# Interference in the Fowler–Nordheim current of a thin oxide

Dear colleague,

Two waves are enough to produce the oscillations of your tunnel current. One runs through the conducting part of the oxide towards the anode, and the other is reflected back. With fixed reflection phases and fixed reflection strength, this model puts successive maxima exactly $\pi$ apart in the one-way phase. Below I solve it, compare it with a sharp-edged barrier treated by Airy functions, and then sum over the electrons of the cathode.

## Conventions and premises

Let $q>0$ be the elementary charge, $V>0$ the voltage across the oxide, $t$ its thickness and $F=V/t$ its uniform field. The barrier $\phi$ is the height of the oxide band edge above the cathode Fermi level at the cathode interface. The image force is left out. Both electrodes are the same metal. "Weak scattering" enters as the premise that an electron keeps its phase over a round trip in the oxide.

For your Al$_2$O$_3$ film I take $t=$ 5 nm. The other parameters are assumed: $\phi=$ 2.5 eV, an oxide mass $m_{\rm ox}=$ 0.4 $m_e$, and electrodes with the free-electron mass and a Fermi energy $E_F=$ 10 eV. The numbers that follow are therefore those of the model, not of the material.

An electron at the Fermi level, moving normal to the film, meets the band edge at $x_0=\phi t/(qV)$. For $qV>\phi$ this point lies inside the oxide. From there to the anode the electron gathers the phase

$$
\Phi=\int_{x_0}^{t}\frac{\sqrt{2m_{\rm ox}(qFx-\phi)}}{\hbar}\,dx
=\frac{2\sqrt{2m_{\rm ox}}\;t\,(qV-\phi)^{3/2}}{3\hbar qV}.
$$

Its derivative,

$$
\frac{d\Phi}{dV}=\Phi\,\frac{q\,(qV+2\phi)}{2qV(qV-\phi)},
$$

is positive, so each value of $\Phi$ belongs to one voltage.

## The two-wave model

Let $R$ be the amplitude of the wave leaving $x_0$ towards the anode, and $L$ that of the wave arriving back at $x_0$. Both are normalised to flux. The cathode feeds in a small amplitude $s$ through the forbidden part of the barrier.

At $x_0$ the returning wave is turned round with the factor $-i$, the phase of a linear turning point. Its leakage back to the cathode is dropped. At the anode the electron passes from speed $v_{\rm ox}$ to speed $v_{\rm a}$, and an abrupt step reflects the amplitude

$$
\frac{v_{\rm ox}-v_{\rm a}}{v_{\rm ox}+v_{\rm a}}=-r,\qquad
r=\frac{g-1}{g+1},\qquad
g=\frac{v_{\rm a}}{v_{\rm ox}}=\sqrt{\frac{m_{\rm ox}}{m_e}\,\frac{E_F+qV}{qV-\phi}} .
$$

The whole model is then a pair of equations:

$$
R=s-iL,\qquad L=-r\,e^{2i\Phi}R .
$$

Eliminating $L$ gives $R=s/(1-i\,r\,e^{2i\Phi})$. The anode takes up the flux $(1-r^2)|R|^2$. Without reflection it would take up $|s|^2$. The ratio of the two is

$$
M=\frac{1-r^2}{1+r^2-2r\cos\!\left(2\Phi+\pi/2\right)} .
$$

For $0<r<1$ and fixed $r$, three results follow.

- **Position.** $M$ is largest at $\Phi=n\pi-\pi/4$ with integer $n$. Successive maxima are exactly $\pi$ apart in $\Phi$, because the reflected wave crosses the region twice.
- **Size.** $M$ runs between $(1+r)/(1-r)=g$ and $1/g$.
- **Mean.** The average of $M$ over one period of $\Phi$ is 1, so the current oscillates about the smooth one.

For general reflection phases $\alpha$ at $x_0$ and $\beta$ at the anode, the condition for a maximum at fixed $r$ is $2\Phi+\alpha+\beta=2\pi n$. Between neighbours this gives

$$
\Delta\Phi=\pi-\tfrac12\,\Delta(\alpha+\beta).
$$

At fixed $r$, the spacing is $\pi$ as far as the interface phases stay constant from one maximum to the next. The two-wave model has $\alpha=-\pi/2$ and $\beta=\pi$, both fixed, and so fulfils it exactly at fixed $r$.

## Comparison with the sharp-edged barrier

The linear potential can be solved without the picture of two separate waves. Define

$$
\ell=\left(\frac{\hbar^2}{2m_{\rm ox}qF}\right)^{1/3},\qquad z=\frac{x_0-x}{\ell},\qquad \sigma=\frac{t-x_0}{\ell}.
$$

The Schrödinger equation in the oxide becomes $d^2\psi/dz^2=z\psi$, with solutions ${\rm Ai}(z)$ and ${\rm Bi}(z)$. At the interfaces, $\psi$ and $(1/m)\,d\psi/dx$ are continuous. With the anode wave number $k_{\rm a}=\sqrt{2m_e(E_F+qV)}/\hbar$ and $\kappa=\ell k_{\rm a}m_{\rm ox}/m_e$, an outgoing wave of amplitude $C$ in the anode requires

$$
\psi=C,\qquad \frac{d\psi}{dz}=-i\kappa C\qquad\text{at } z=-\sigma .
$$

Since ${\rm Ai}\,{\rm Bi}'-{\rm Ai}'\,{\rm Bi}=1/\pi$, the coefficient of ${\rm Bi}$ in the oxide is

$$
b=-\pi C\left[{\rm Ai}'(-\sigma)+i\kappa\,{\rm Ai}(-\sigma)\right].
$$

As a smooth reference, let the linear ramp continue for ever beyond $x=t$, so that nothing comes back. Its outgoing solution is ${\rm Bi}(z)+i\,{\rm Ai}(z)$. In common units it carries the flux $1/\pi$, while the real anode receives $\kappa|C|^2$.

At the cathode interface I keep the ${\rm Bi}$ part alone. The ratio ${\rm Ai}/{\rm Bi}$ there is 3.2 × 10⁻⁷ at the Airy maximum of highest voltage in the table below. Equal incident waves then mean equal moduli of the ${\rm Bi}$ coefficient, and the ratio of the transmissions is

$$
M_{\rm Airy}=\frac{\kappa}{\pi\left[{\rm Ai}'(-\sigma)^2+\kappa^2{\rm Ai}(-\sigma)^2\right]} .
$$

As a check on the dropped part, I solved all four matching conditions at $V=$ 4.5 V. They give a ratio of 0.62425, and the formula gives 0.62425.

For large $\sigma$ the leading forms of the Airy functions lead back to the two-wave result. They are

$$
{\rm Ai}(-\sigma)\simeq\frac{\sin(\Phi+\pi/4)}{\sqrt\pi\,\sigma^{1/4}},\qquad
{\rm Ai}'(-\sigma)\simeq-\frac{\sigma^{1/4}\cos(\Phi+\pi/4)}{\sqrt\pi},\qquad
\Phi=\tfrac23\sigma^{3/2}.
$$

With $g=\kappa/\sqrt\sigma$ they turn $M_{\rm Airy}$ into

$$
\frac{g}{\cos^2(\Phi+\pi/4)+g^2\sin^2(\Phi+\pi/4)}=M .
$$

The table compares the two calculations. The two-wave voltages solve $\Phi=n\pi-\pi/4$. The Airy voltages are the maxima of $M_{\rm Airy}$ as a function of $V$, with the change of $g$ included.

| $n$ | $V$, two waves (V) | $V$, Airy (V) | height $g$, two waves | height, Airy |
|---|---|---|---|---|
| 2 | 4.145 | 4.148 | 1.855 | 1.849 |
| 3 | 5.030 | 5.031 | 1.542 | 1.540 |
| 4 | 5.998 | 5.998 | 1.353 | 1.352 |

Between the Airy maxima, $\Phi$ grows by 0.9983 $\pi$ and then by 0.9989 $\pi$. Both steps agree with $\pi$ to better than 1 percent.

## From one electron to the current density

Your current contains electrons of many normal energies. Take the cathode at zero temperature, and let the energy of motion parallel to the film be conserved separately. Electrons whose normal energy lies $\varepsilon$ below the Fermi level can have parallel energies from 0 to $\varepsilon$. With a constant two-dimensional density of states, their supply is proportional to $\varepsilon$.

These electrons see the barrier $\phi+\varepsilon$. I expand the tunnelling exponent and the phase to first order in $\varepsilon$:

$$
\frac{4\sqrt{2m_{\rm ox}}(\phi+\varepsilon)^{3/2}}{3\hbar qF}\simeq\frac{B}{F}+\frac{\varepsilon}{d},\qquad
B=\frac{4\sqrt{2m_{\rm ox}}\,\phi^{3/2}}{3\hbar q},\qquad
d=\frac{\hbar qF}{2\sqrt{2m_{\rm ox}\phi}},
$$

$$
2\Phi(\varepsilon)\simeq2\Phi-w\,\frac{\varepsilon}{d},\qquad
w=\sqrt{\frac{qV}{\phi}-1}.
$$

With a constant tunnelling prefactor, the smooth current density is proportional to

$$
e^{-B/F}\int_0^\infty\varepsilon\,e^{-\varepsilon/d}\,d\varepsilon=d^2e^{-B/F}.
$$

As $d\propto F$, this is the Fowler–Nordheim law $J_0\propto F^2e^{-B/F}$.

For the oscillating part I expand $M$ in powers of $r$, hold $r$ at its Fermi-level value, and average each term with the weight $\varepsilon e^{-\varepsilon/d}/d^2$. The result is

$$
\frac{J}{J_0}=1+2\sum_{n=1}^{\infty}\frac{r^n}{1+n^2w^2}\cos\!\left[n\left(2\Phi+\frac{\pi}{2}\right)-2\arctan(nw)\right].
$$

Because $1+w^2=qV/\phi$, the fundamental has the amplitude $A=2r\phi/(qV)$. At fixed amplitude its maxima lie at

$$
\Phi+\frac{\pi}{4}-\arctan\sqrt{\frac{qV}{\phi}-1}=n\pi .
$$

The spread in energy thus acts as one more phase shift, and this one depends on $V$. The spacing becomes $\Delta\Phi=\pi+\Delta\arctan w$.

The plot below shows $M$, $M_{\rm Airy}$ and $J/J_0$, the last with its first five harmonics, against the oxide voltage for $t=$ 5 nm, $\phi=$ 2.5 eV, $m_{\rm ox}=$ 0.4 $m_e$ and $E_F=$ 10 eV. The two curves for one electron at the Fermi level nearly coincide. The sum over energies weakens the oscillation and moves its maxima to higher voltage.

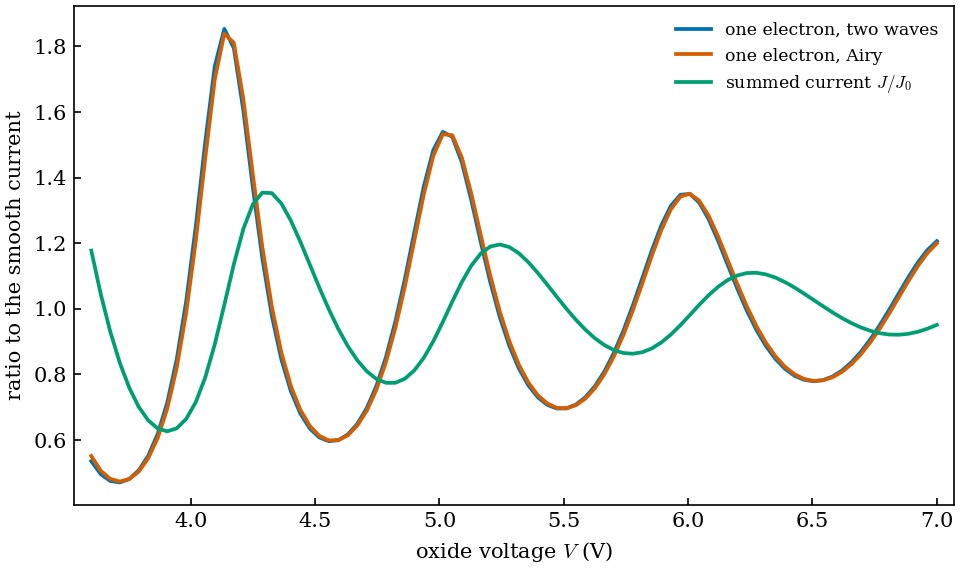

In the model, the fundamental has maxima at 4.339, 5.271 and 6.290 V for $n=2,3,4$. At the middle one:

- the energy width is $d=$ 0.103 eV, less than a tenth of both $\phi$ and $qV-\phi$;
- the amplitude of the fundamental is 0.185, and that of the second harmonic is 0.014.

## What to read from your curve

Look for the maxima in $J/J_0$, not in $J$. At 5.271 V the logarithmic slope of the smooth law, $2/V+Bt/V^2$, is 3.45 per volt. With its amplitude and phase slope frozen there, the fundamental contributes at most

$$
\frac{A}{\sqrt{1-A^2}}\,\frac{d}{dV}\left(2\Phi-2\arctan w\right),
$$

which is 1.22 per volt. This is smaller, so $J$ with the fundamental alone keeps rising through such a cycle, although $J/J_0$ has a maximum.

For a thickness, use neighbouring maxima $V_n$ and $V_{n+1}$ of the fundamental, with $\phi$ and $m_{\rm ox}$ known:

$$
t=\frac{3\hbar\left(\pi+\Delta\arctan w\right)}{2\sqrt{2m_{\rm ox}}\;\Delta\!\left[(qV-\phi)^{3/2}/(qV)\right]} .
$$

With the maxima at 5.271 and 6.290 V, this returns the 5 nm put into the model. Leaving out $\Delta\arctan w$ gives 4.88 nm instead. The plain $\pi$ rule therefore holds exactly for the two waves with fixed reflection phases and fixed $r$, while the summed current needs this correction for the changing phase of its energy average.